\section*{Frozen-in thermal stress of an oxide film on silicon}

\subsection*{Problem}

A model thermal SiO$_2$ film on a thick silicon wafer is free of stress at $T_0=1400\ \mathrm{K}$. It is then cooled at the constant rate $q=5\ \mathrm{K\,min^{-1}}$ to $T_f=300\ \mathrm{K}$. The wafer expands freely and imposes its in-plane strain on the film. The film is a Maxwell solid: its in-plane viscous strain rate is $\sigma/(M\tau)$, where $\sigma$ is the equal-biaxial stress (tension positive), $M$ the biaxial modulus and $\tau$ the relaxation time
\begin{equation}
\tau(T)=\tau_r\,\exp\!\left(-\frac{T-T_r}{H}\right).
\end{equation}

\textbf{Data.}
\begin{itemize}
\item Expansion coefficient of silicon: $\alpha_s=2.6\ \mathrm{ppm\,K^{-1}}$ (compiled value at 293 K, Kaye and Laby Online, NPL). The model holds it constant over the whole cooling range.
\item Assumed film parameters, also constant: $\alpha_f=0.5\ \mathrm{ppm\,K^{-1}}$ and $M=85\ \mathrm{GPa}$.
\item Assumed relaxation parameters: $H=25\ \mathrm{K}$ and $\tau_r=3000\ \mathrm{s}$ at $T_r=1200\ \mathrm{K}$.
\end{itemize}

\begin{enumerate}
\item[(a)] Derive $\sigma(T)$ during cooling. Use the temperature $T^*$ at which $\tau=H/q$.
\item[(b)] Find the form of $\sigma(T)$ well below $T^*$ and bound its error.
\item[(c)] Calculate $T^*$ and the stress at $T_f$. Compare it with the stress of a film that does not relax.
\item[(d)] Calculate the stress at $T^*$ and show that the formula of (b) must not be used there.
\item[(e)] Find the change in the final stress when the cooling rate is $q_2=20\ \mathrm{K\,min^{-1}}$.
\end{enumerate}

\subsection*{Solution}

\textbf{(a) Stress during cooling.} The total strain rate of the film equals that of the wafer. It is the sum of the elastic, thermal and viscous rates:
\begin{equation}
\alpha_s\frac{dT}{dt}=\frac{1}{M}\frac{d\sigma}{dt}+\alpha_f\frac{dT}{dt}+\frac{\sigma}{M\tau}.
\end{equation}
Put $dT/dt=-q$ and $\Delta\alpha=\alpha_f-\alpha_s$. Division by $-q$ gives
\begin{equation}
\frac{d\sigma}{dT}=-M\Delta\alpha+\frac{\sigma}{q\tau}.
\end{equation}
By the definition of $T^*$, $q\tau=H\exp[-(T-T^*)/H]$. With the dimensionless variables
\begin{equation}
x=\frac{T-T^*}{H},\qquad s=\frac{\sigma}{M\Delta\alpha H},
\end{equation}
the balance becomes
\begin{equation}
\frac{ds}{dx}=-1+s\,e^{x}
\quad\Longrightarrow\quad
\frac{d}{dx}\left(s\,e^{-e^{x}}\right)=-e^{-e^{x}}.
\end{equation}
Integrate from $x$ to $x_0=(T_0-T^*)/H$, where $s=0$, and substitute $u=e^{y}$ for the integration variable $y$. With $z=e^{x}$ and $z_0=e^{x_0}$,
\begin{equation}
s=e^{z}\int_{z}^{z_0}\frac{e^{-u}}{u}\,du
=e^{z}\left[E_1(z)-E_1(z_0)\right],
\qquad E_1(z)=\int_z^\infty\frac{e^{-u}}{u}\,du .
\end{equation}
Hence
\begin{equation}
\sigma(T)=M\Delta\alpha H\,e^{z}\left[E_1(z)-E_1(z_0)\right],
\qquad z=\exp\!\left(\frac{T-T^*}{H}\right).
\end{equation}

\textbf{(b) Well below $T^*$.} Here $z\to0$. Integration by parts gives
\begin{equation}
E_1(z)=-e^{-z}\ln z+\int_z^\infty e^{-u}\ln u\,du .
\end{equation}
The last integral tends to $\Gamma'(1)=-\gamma_E$, with $\gamma_E=0.5772$, and $(1-e^{-z})\ln z\to0$. Therefore $E_1(z)+\ln z\to-\gamma_E$. The derivative of this sum is $(1-e^{-z})/z$, which lies between 0 and 1 for $z>0$, so
\begin{equation}
E_1(z)=-\gamma_E-\ln z+r(z),\qquad 0\le r(z)\le z .
\end{equation}
The start enters through $E_1(z_0)$. Since $1/u\le1/z_0$ in its integrand, $0<E_1(z_0)<e^{-z_0}/z_0$, which vanishes for a start far above $T^*$. With $\ln z=x$, the limit is $s=-\gamma_E-x$, or
\begin{equation}
\boxed{\;\sigma(T)=M(\alpha_f-\alpha_s)\left(T^*-\gamma_E H-T\right)\;}
\end{equation}
The film thus carries the stress of an elastic film that was stress-free at $T_F=T^*-\gamma_E H$.

For the error, write $L=-\gamma_E-x$. Then
\begin{equation}
s-L=(e^{z}-1)L+e^{z}\left[r(z)-E_1(z_0)\right].
\end{equation}
For $0<z\le1$, convexity gives $e^{z}-1\le(e-1)z<2z$, and $e^z<3$. Hence
\begin{equation}
|s-L|\le 2z|L|+3\left(z+\frac{e^{-z_0}}{z_0}\right).
\end{equation}

\textbf{(c) Values.} The condition $\tau(T^*)=H/q=300\ \mathrm{s}$ gives
\begin{equation}
T^*=T_r+H\ln\frac{q\tau_r}{H}=1257.6\ \mathrm{K}.
\end{equation}
The effective stress-free temperature is
\begin{equation}
T_F=T^*-\gamma_E H=1243.1\ \mathrm{K}.
\end{equation}
With $\Delta\alpha=-2.10\ \mathrm{ppm\,K^{-1}}$ and $T_F-T_f=943.1\ \mathrm{K}$,
\begin{equation}
\sigma_f=M\Delta\alpha\,(T_F-T_f)=-168\ \mathrm{MPa}.
\end{equation}
The negative sign means compression. The units combine as $\mathrm{GPa}\cdot\mathrm{K^{-1}}\cdot\mathrm{K}=\mathrm{GPa}$, with 1 ppm equal to $10^{-6}$. The bound of (b), multiplied by $|M\Delta\alpha H|$, is less than 1 Pa.

Without relaxation the viscous term is absent, and the stress would be
\begin{equation}
\sigma_{\mathrm{el}}=M\Delta\alpha\,(T_0-T_f)=-196\ \mathrm{MPa}.
\end{equation}
Viscous flow has therefore lowered the magnitude of the final stress by $28.0\ \mathrm{MPa}$.

\textbf{(d) Stress at $T^*$.} Here $z=1$, and the full solution of (a) gives
\begin{equation}
\sigma(T^*)=M\Delta\alpha H\,e\left[E_1(1)-E_1(z_0)\right]=-2.66\ \mathrm{MPa}.
\end{equation}
The low-temperature formula would give
\begin{equation}
-\gamma_E M\Delta\alpha H=2.58\ \mathrm{MPa},
\end{equation}
which has the wrong sign. The boxed formula requires $z\ll1$, that is, a temperature several $H$ below $T^*$.

The full solution stays compressive and bends into the straight line of the boxed formula below $T^*$, whereas that line crosses into tension already at $T_F=1243.1\ \mathrm{K}$. Both stresses are plotted against temperature for cooling from $T_0=1400\ \mathrm{K}$ at $q=5\ \mathrm{K\,min^{-1}}$, with $H=25\ \mathrm{K}$ and the other film parameters as in the data.

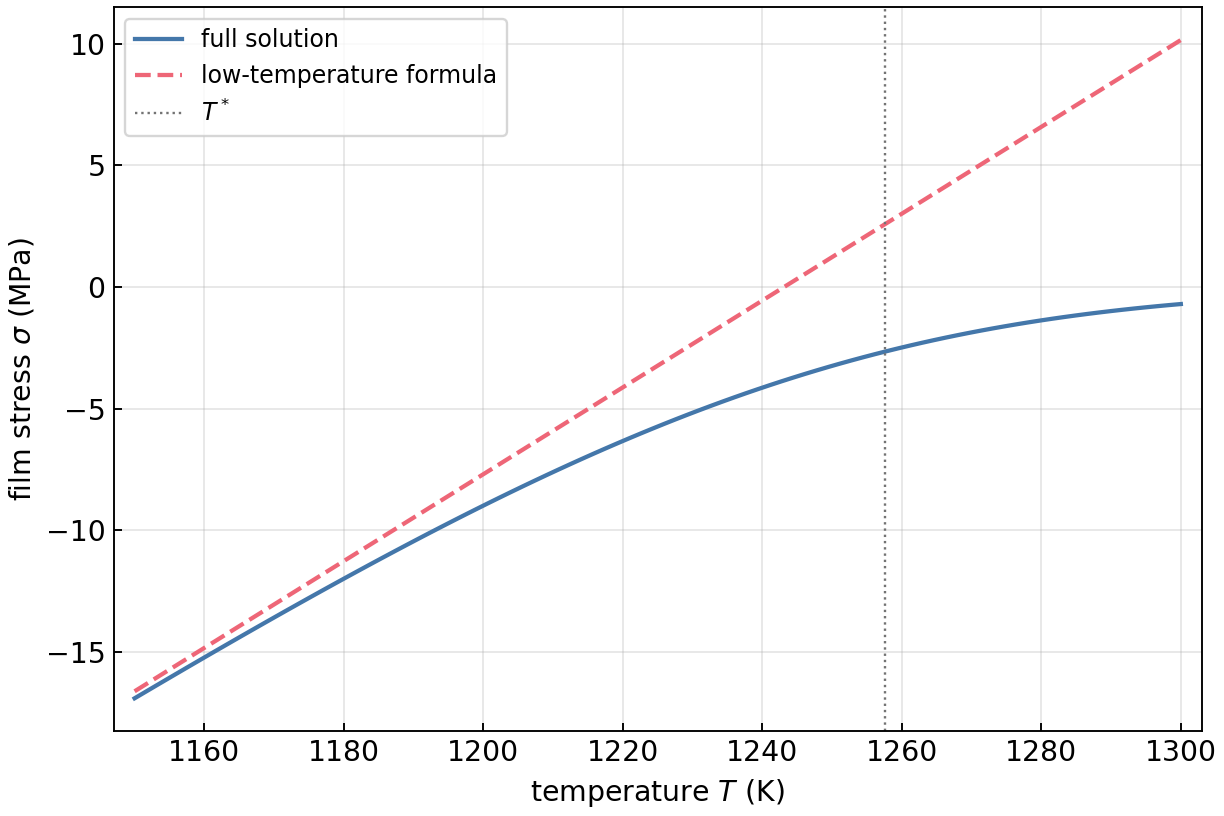

\textbf{(e) Faster cooling.} The film parameters and $\tau(T)$ stay the same, so $T^*$ rises by
\begin{equation}
\Delta T^*=H\ln\frac{q_2}{q}=34.7\ \mathrm{K}.
\end{equation}
The bound of (b) is again less than 1 Pa after scaling, so the boxed formula applies to both rates. The final stress changes by
\begin{equation}
\Delta\sigma_f=M\Delta\alpha H\ln\frac{q_2}{q}=-6.19\ \mathrm{MPa},
\end{equation}
to $-175\ \mathrm{MPa}$. Faster cooling leaves the film less time to relax, so it freezes at a higher temperature and ends in stronger compression.